Dear colleague,

Antisymmetry ties the orbital energy of your bilayer graphene dot to its spin-valley (flavour) state.

**Pairing.** Label representations of $S_N$ by Young shapes, with a prime for transposition. Characters are real and $\chi_{\lambda'}=\mathrm{sgn}\,\chi_\lambda$, so by orthogonality the sign representation occurs in $\lambda\otimes\mu$ once if $\mu=\lambda'$, and otherwise never. With orthonormal spatial functions $\Phi$ and flavour functions $\Theta$ in Young's orthogonal form,

$$\Psi=f^{-1/2}\sum_r s_r\,\Phi_r\Theta_{r'},$$

where $r$ runs over the $f$ standard tableaux of $\lambda$, and $s_r$ is the sign of the permutation taking a fixed tableau to $r$. Four flavours allow at most four rows in $\lambda'$, hence four columns in $\lambda$. Two flavours with pseudospin $S$ have $\lambda'=[N/2+S,N/2-S]$, forcing $\lambda=[2^{N/2-S},1^{2S}]$.

**Model.** Take three electrons in a plane, with spin and valley labels $\sigma,\tau=\pm1$:

$$H=\sum_i\left(\frac{p_i^2}{2m}+\frac{m\omega^2x_i^2}{2}-\frac\Delta2\sigma_i\tau_i\right)+\sum_{i<j}\frac{e^2}{4\pi\epsilon_0\epsilon\,|\mathbf x_i-\mathbf x_j|}.$$

Here $\Delta\ge0$ splits the SU(4) quartet into doublets. With $\ell=\sqrt{\hbar/m\omega}$ and temperature $T$, three ratios remain: $\Delta/\hbar\omega$, $k_BT/\hbar\omega$ and

$$g=\frac{e^2}{4\pi\epsilon_0\epsilon\,\ell\,\hbar\omega}\propto\omega^{-1/2}.$$

Let $E_\lambda$ be the lowest orbital energy of shape $\lambda$, and $\delta=E_{21}-E_3$. The nodeless orbital ground state has shape $[3]$; its partner $[1^3]$ admits at most two electrons to the lower doublet. The other shapes admit three, gaining a further $\Delta$. The ground state therefore switches to $S=1/2$ (spatial $[2,1]$) or $S=3/2$ (spatial $[1^3]$) at

$$\Delta_c=\min(E_{21},E_{111})-E_3.$$

**Small $g$.** The lowest $[3]$, $[2,1]$ and $[1^3]$ functions are a Gaussian times a constant, a coordinate difference and the triangle's signed area, with $n=0,1,2$ quanta. Exchange-even pairs have separation density $\propto e^{-u^2/2}$, with $u$ in units of $\ell$; odd pairs have $u^2e^{-u^2/2}$. Thus $\langle1/u\rangle=\sqrt{\pi/2}\,(3+P)/4$ for exchange parity $P$. The three shapes have mean parity $1-n$, so

$$\frac{E_\lambda}{\hbar\omega}=3+n+\frac{g}{g_*}(4-n)+O(g^2),\qquad g_*=\frac43\sqrt{\frac2\pi}.$$

To first order $\Delta_c=\delta=\hbar\omega(1-g/g_*)$, and the switch leads to $S=1/2$. The correction matches the leading term at the crossover scale $g_*=1.06$.

**Large $g$.** The electrons form an equilateral triangle of circumradius $R$. Minimising $3R^2/2\ell^2+\sqrt3\,g\ell/R$ gives $R=\ell(g/\sqrt3)^{1/3}$. Transpositions swap its two mirror-image labellings, and cyclic permutations rotate it by $\pm2\pi/3$. In the vibrational ground state, angular momentum $L=0$ therefore carries $[3]$ and $[1^3]$, while $L=\pm1$ carries $[2,1]$. The moment of inertia $3mR^2$ gives

$$\delta\simeq\frac{\hbar^2}{6mR^2}=\frac{3^{1/3}}{6}\,g^{-2/3}\hbar\omega\propto\omega^{4/3}.$$

The $L=0$ pair splits by tunnelling, with action of order $m\omega R^2\propto\hbar g^{2/3}$. Hence $\Delta_c/\delta\to0$, and the switch leads to $S=3/2$.

**Splitting and temperature.** Filling the flavour tableaux gives, for $[1^3]$, two states at each of $\pm\Delta/2$; for $[2,1]$, eight at each of $\pm\Delta/2$ and two at each of $\pm3\Delta/2$. Counting $L=\pm1$, the equilibrium population of the lowest spatial $[2,1]$ multiplet relative to the lowest $[3]$ is, in both regimes,

$$W=2e^{-\delta/k_BT}(3+2\cosh y),\qquad y=\Delta/k_BT.$$

For $y\ll1$, $W\simeq10\,e^{-\delta/k_BT}(1+y^2/5)$. For $y\gg1$, $W\simeq2e^{(\Delta-\delta)/k_BT}(1+3e^{-y})$. When $k_BT\ll\delta$, these populations cross at $\Delta\simeq\delta-k_BT\ln2$, over a width of order $k_BT$.

**Numbers.** Assume $m=0.03\,m_e$, $\epsilon=4$ and $\hbar\omega=1$ meV. This model dot has $\ell=50.4$ nm and $g=7.14$, above $g_*$; reaching $g_*$ requires $\hbar\omega=45.1$ meV. The leading large-$g$ formulas give $R=81$ nm and $\delta=0.065$ meV. At $T=0.1$ K the two populations then cross at $\Delta=0.059$ meV.

The full ratio $W$ is compared with its small-$y$ and large-$y$ forms in the figure, as a function of $\Delta$ at $T=0.1$ K and $\delta=0.065$ meV. The small-$y$ form follows the slow initial rise from $W=0.0054$, but falls behind once $\Delta$ is well above $k_BT=0.0086$ meV. The large-$y$ form then takes over, and $W$ grows exponentially, passing through $1$ at $\Delta\simeq\delta-k_BT\ln2$.

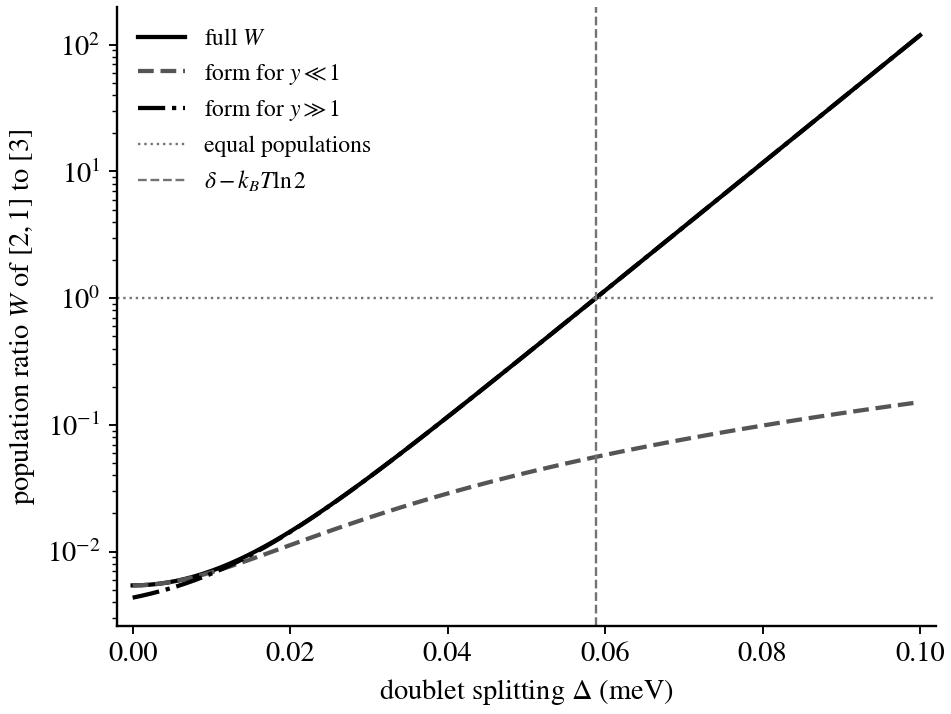

Yours, with best wishes